## Lateral transient diffusion from a narrow implanted line

A semiconductor fills $z>0$, with $z$ measured into the material from its surface at $z=0$. An implanted line runs along $x$ at depth $d>0$, and $y$ is the lateral distance from it. The line releases $M$ excess self-interstitials per unit length. Their concentration above the equilibrium value $C^*$ is $C(y,z,t)$.

The premises are a constant and uniform interstitial diffusivity $D_I$, no loss of interstitials in the bulk, and a surface that is a perfect sink, $C(y,0,t)=0$. The temperature is fixed during the anneal. The two distances used throughout are

$$r_-^2=y^2+(z-d)^2,\qquad r_+^2=y^2+(z+d)^2,\qquad r_+^2-r_-^2=4zd .$$

### Problem 1. The spreading cloud

All $M$ interstitials per length are released at $t=0$. Find $C(y,z,t)$ and the number per length that remains in the material at time $t$.

**Solution.** Away from the source, the excess obeys

$$\frac{\partial C}{\partial t}=D_I\left(\frac{\partial^2 C}{\partial y^2}+\frac{\partial^2 C}{\partial z^2}\right).$$

In an unbounded medium, a line release gives the two-dimensional Gaussian $M\,e^{-r_-^2/4D_It}/(4\pi D_I t)$, whose integral over the plane is $M$. The sink is represented by a line of strength $-M$ at $z=-d$. This image lies outside the material, so it adds no source there. The sum is

$$C(y,z,t)=\frac{M}{4\pi D_I t}\left[e^{-r_-^2/4D_It}-e^{-r_+^2/4D_It}\right].$$

At $z=0$ the two distances are equal and $C$ vanishes, as required. For $z>0$, $r_+>r_-$ and $C$ is positive.

Integration over $y$ leaves a difference of two one-dimensional Gaussians in $z$. Integration of that difference over $z>0$ gives the remaining number per length,

$$N(t)=\frac{M}{2}\left[1+\operatorname{erf}\frac{d}{2\sqrt{D_It}}\right]-\frac{M}{2}\left[1-\operatorname{erf}\frac{d}{2\sqrt{D_It}}\right]
=M\operatorname{erf}\frac{d}{2\sqrt{D_It}} .$$

It tends to zero as $t\to\infty$: the surface finally takes up every excess interstitial.

### Problem 2. The time-integrated excess

Define the exposure of a point as $S(y,z;t)=\int_0^t C(y,z,t')\,dt'$. Find it for finite $t$ and for $t\to\infty$, at any point off the line itself.

**Solution.** The difference of exponentials can be written as an integral over a squared distance $q$:

$$e^{-r_-^2/4D_It'}-e^{-r_+^2/4D_It'}=\int_{r_-^2}^{r_+^2}\frac{e^{-q/4D_It'}}{4D_It'}\,dq .$$

The integrand is positive, so the order of the $q$ and $t'$ integrations may be exchanged:

$$S(y,z;t)=\frac{M}{16\pi D_I^2}\int_{r_-^2}^{r_+^2}dq\int_0^t\frac{e^{-q/4D_It'}}{t'^2}\,dt' .$$

Since $\dfrac{d}{dt'}e^{-q/4D_It'}=\dfrac{q}{4D_It'^2}\,e^{-q/4D_It'}$, the inner integral equals $(4D_I/q)\,e^{-q/4D_It}$. Therefore

$$S(y,z;t)=\frac{M}{4\pi D_I}\int_{r_-^2}^{r_+^2}\frac{e^{-q/4D_It}}{q}\,dq .$$

As $t\to\infty$ the exponential tends to one, and the complete exposure is

$$\boxed{S_\infty(y,z)=\frac{M}{4\pi D_I}\ln\frac{y^2+(z+d)^2}{y^2+(z-d)^2}}$$

With $M$ in cm$^{-1}$ and $D_I$ in cm$^2$ s$^{-1}$, $S_\infty$ has the unit s cm$^{-3}$, a concentration multiplied by a time.

The finite-time formula also shows how much of the exposure has been delivered. The ratio $S(t)/S_\infty$ is an average of $e^{-q/4D_It}$ with the positive weight $1/q$, so it lies between the values of the exponential at the two ends:

$$e^{-r_+^2/4D_It}<\frac{S(y,z;t)}{S_\infty(y,z)}<e^{-r_-^2/4D_It}.$$

### Problem 3. Slow release and the surface balance

Implantation damage may release its interstitials gradually. Let the line emit at a rate $g(t)\ge0$ per length, with $\int_0^\infty g\,dt=M$. Show that $S_\infty$ is unchanged. Then find where the interstitials enter the surface.

**Solution.** Let $G(y,z,t)=C(y,z,t)/M$ be the response to a unit release. The equation and its boundary condition are linear, so

$$C_g(y,z,t)=\int_0^t g(t')\,G(y,z,t-t')\,dt' .$$

Both factors are nonnegative. Integration over all $t$ and exchange of the order give

$$\int_0^\infty C_g\,dt=\int_0^\infty g(t')\,dt'\int_0^\infty G(y,z,\tau)\,d\tau
=M\,\frac{S_\infty}{M}=S_\infty .$$

The release history changes when the exposure arrives, but not its final amount. Since $S(t)$ increases with time, a gradual release delivers no more by a given time $t$ than the instantaneous release does.

The total number entering unit area of the surface is $D_I\,\partial S_\infty/\partial z$ at $z=0$. Differentiation of the logarithm gives

$$\left.\frac{\partial S_\infty}{\partial z}\right|_{z=0}
=\frac{M}{4\pi D_I}\left[\frac{2d}{y^2+d^2}+\frac{2d}{y^2+d^2}\right],$$

and hence

$$j(y)=D_I\left.\frac{\partial S_\infty}{\partial z}\right|_{z=0}=\frac{M}{\pi}\,\frac{d}{y^2+d^2},\qquad
\int_{-\infty}^{\infty}j(y)\,dy=M .$$

The capture profile is a Lorentzian of half-width $d$ at half its maximum. Its integral is $M$, in agreement with the vanishing of $N(t)$ in Problem 1.

### Problem 4. The exposure far to the side

Hold $z$ and $d$ fixed and let $y$ become large. Find the leading term of $S_\infty$ and its first correction.

**Solution.** Division of both squared distances by $y^2$ gives

$$\ln\frac{r_+^2}{r_-^2}=\ln\left[1+\frac{(z+d)^2}{y^2}\right]-\ln\left[1+\frac{(z-d)^2}{y^2}\right].$$

Use $\ln(1+\epsilon)=\epsilon-\epsilon^2/2+\dots$ in each term. The required differences are

$$(z+d)^2-(z-d)^2=4zd,\qquad (z+d)^4-(z-d)^4=8zd\,(z^2+d^2).$$

Thus

$$S_\infty(y,z)=\frac{M\,zd}{\pi D_I y^2}\left[1-\frac{z^2+d^2}{y^2}+O(y^{-4})\right].$$

The leading term is

$$\boxed{S_\infty\simeq\frac{M\,zd}{\pi D_I y^2}},\qquad y^2\gg z^2+d^2 .$$

The source and its image have opposite signs, so their separate logarithms cancel at leading order. What remains is proportional to both depths and falls as the inverse square of the lateral distance.

The bounds of Problem 2 also simplify here. At a fixed value of $y^2/(4D_It)$, both $r_-^2/y^2$ and $r_+^2/y^2$ tend to one, so

$$\frac{S(y,z;t)}{S_\infty(y,z)}\to e^{-y^2/4D_It}.$$

The far exposure therefore arrives on the time scale $y^2/(4D_I)$.

### Problem 5. From a line to a strip

Replace the line by a strip of width $w$, centred at $y=0$ and lying at depth $d$. It releases $Q$ excess interstitials per unit area, uniformly across its width, so that $M=Qw$. Find the complete exposure at the depth of the strip, $z=d$, and compare its far form with that of the line.

**Solution.** An element $ds$ at lateral position $s$ is a line of strength $Q\,ds$. At $z=d$ its contribution follows from the line result with $y$ replaced by $y-s$. With $u=y-s$,

$$S_{\rm strip}(y)=\frac{Q}{4\pi D_I}\int_{y-w/2}^{y+w/2}\ln\left(1+\frac{4d^2}{u^2}\right)du .$$

An antiderivative of the integrand is

$$H(u)=u\ln\left(1+\frac{4d^2}{u^2}\right)+4d\arctan\frac{u}{2d},\qquad H(0)=0 .$$

Indeed, differentiation of the factor inside the logarithm gives $-8d^2/(u^2+4d^2)$, and differentiation of the arctangent term gives $+8d^2/(u^2+4d^2)$. These cancel and leave the logarithm. Hence

$$S_{\rm strip}(y)=\frac{Q}{4\pi D_I}\left[H\left(y+\frac w2\right)-H\left(y-\frac w2\right)\right].$$

Since $H$ is continuous at $u=0$, this also holds inside the strip. The logarithmic divergence on an ideal line has been removed by the finite width.

For a distant point, the leading term of each element is proportional to $1/(y-s)^2$. Its average over the strip is

$$\frac1w\int_{-w/2}^{w/2}\frac{ds}{(y-s)^2}=\frac{1}{y^2-w^2/4}
=\frac1{y^2}\left[1+\frac{w^2}{4y^2}+O(y^{-4})\right].$$

Together with the depth correction of Problem 4 at $z=d$, this gives

$$S_{\rm strip}(y)=\frac{M d^2}{\pi D_I y^2}\left[1+\frac{w^2/4-2d^2}{y^2}+O(y^{-4})\right].$$

Width raises the far exposure and depth lowers it relative to the leading line formula. The two corrections cancel at this order when $w^2=8d^2$.

### Problem 6. From exposure to dopant spread

A dilute dopant marker diffuses entirely through interstitials, in local equilibrium with them, and does not alter their concentration. Its diffusivity at equilibrium is $D_A^*$. Find the additional spread caused by the exposure $S$, treating the exposure as uniform across the marker.

**Solution.** Under these premises the dopant diffusivity is proportional to the total interstitial concentration:

$$D_A(t)=D_A^*\,\frac{C^*+C(t)}{C^*}.$$

The additional time-integrated diffusivity is therefore

$$\Delta=\int_0^t\left[D_A(t')-D_A^*\right]dt'=D_A^*\,\frac{S(t)}{C^*}.$$

For a localized marker profile $A(\xi,t)$ along a coordinate $\xi$, normalized to one and centred at $\xi=0$, two integrations by parts give

$$\frac{d}{dt}\int\xi^2A\,d\xi=D_A(t)\int\xi^2\frac{\partial^2A}{\partial\xi^2}\,d\xi=2D_A(t).$$

The variance consequently grows by $2D_A^*t+2\Delta$. The transient part corresponds to the root-mean-square length

$$\lambda=\sqrt{2\Delta}=\sqrt{\frac{2D_A^*S(t)}{C^*}} .$$

For a complete anneal beside a distant line, insertion of the result of Problem 4 gives

$$\lambda\simeq\frac1y\sqrt{\frac{2D_A^*\,M\,zd}{\pi D_I C^*}} .$$

The exposure falls as $y^{-2}$, but the spread falls as $y^{-1}$. After a complete anneal, the interstitial parameters enter through the product $D_IC^*$.

### Problem 7. A strip 50 nm wide, seen at 500 nm

A strip 50 nm wide lies at a depth of 40 nm in a model doped semiconductor. A marker lies at the same depth, 500 nm from the centre of the strip. The anneal lasts 60 s, and the release occurs at its start.

The model has these assumed parameters: $Q=$ 10¹⁴ cm$^{-2}$, $D_I=$ 10⁻¹⁰ cm$^2$ s$^{-1}$, $C^*=$ 10¹³ cm$^{-3}$ and $D_A^*=$ 5 × 10⁻¹⁷ cm$^2$ s$^{-1}$. Find the complete exposure, the part delivered during the anneal, and the additional marker spread.

**Solution.** The strength per length is $M=Qw=$ 5.00 × 10⁸ cm$^{-1}$. The three expressions for the complete exposure at $z=d$ give:

| Expression | $S_\infty$ in s cm$^{-3}$ |
|---|---:|
| Leading far term of the line | 1.019 × 10¹⁶ |
| Full logarithm of the line | 1.006 × 10¹⁶ |
| Full strip formula | 1.008 × 10¹⁶ |

The leading term exceeds the strip result by 1.0 percent. The sign follows from Problem 5: here $2d^2>w^2/4$, so the depth correction outweighs the width correction.

At the centre of the strip, the same formula gives $S_{\rm strip}(0)=QH(w/2)/(2\pi D_I)$. This is 172 times the complete exposure at the marker.

The lateral distance $y$ from the centre of the strip is varied in the figure, which compares the complete exposure from the full strip formula with the leading far term at $z=d$. The width $w=$ 50 nm, the depth $d=$ 40 nm, $Q=$ 10¹⁴ cm$^{-2}$ and $D_I=$ 10⁻¹⁰ cm$^2$ s$^{-1}$ are held fixed. The two curves merge at large $y$, but towards the strip the far term keeps rising as $y^{-2}$ while the full exposure levels off.

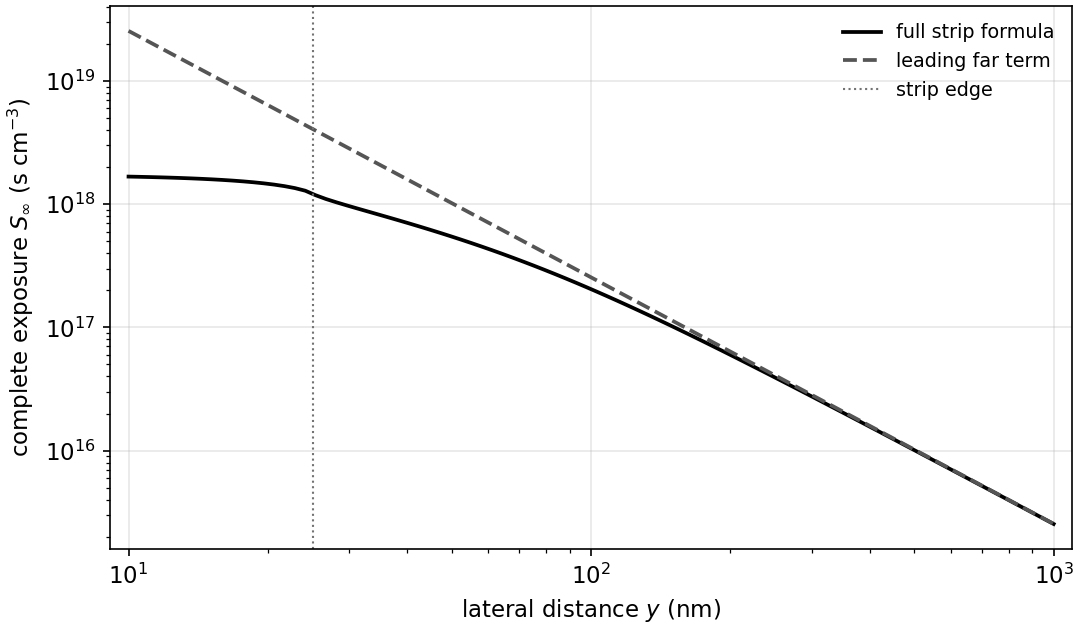

The time scale for lateral arrival is $y^2/(4D_I)=$ 6.25 s. For the finite anneal, superposition of the result of Problem 2 gives

$$S_{\rm strip}(y;t)=\frac{Q}{4\pi D_I}\int_{-w/2}^{w/2}ds\int_{(y-s)^2}^{(y-s)^2+4d^2}\frac{e^{-q/4D_It}}{q}\,dq .$$

Evaluation of this double integral shows that a fraction 0.900 of the complete exposure has arrived after 60 s. The delivered exposure is 9.08 × 10¹⁵ s cm$^{-3}$.

The mean diffusivity of the marker during the anneal, relative to its equilibrium value, is

$$1+\frac{S_{\rm strip}(y;t)}{C^*t},$$

which equals 16.1. The additional time-integrated diffusivity is $\Delta=$ 4.54 × 10⁻¹⁴ cm$^2$, and the additional root-mean-square spread is

$\lambda=$ **3.01 nm**.

This length is less than one tenth of the marker depth. The far exposure is proportional to $z$, so it changes by less than one tenth over a depth interval $\lambda$.

If the anneal were continued until all excess interstitials had reached the surface, the additional spread would become 3.18 nm. These lengths are results of the model with its assumed parameters.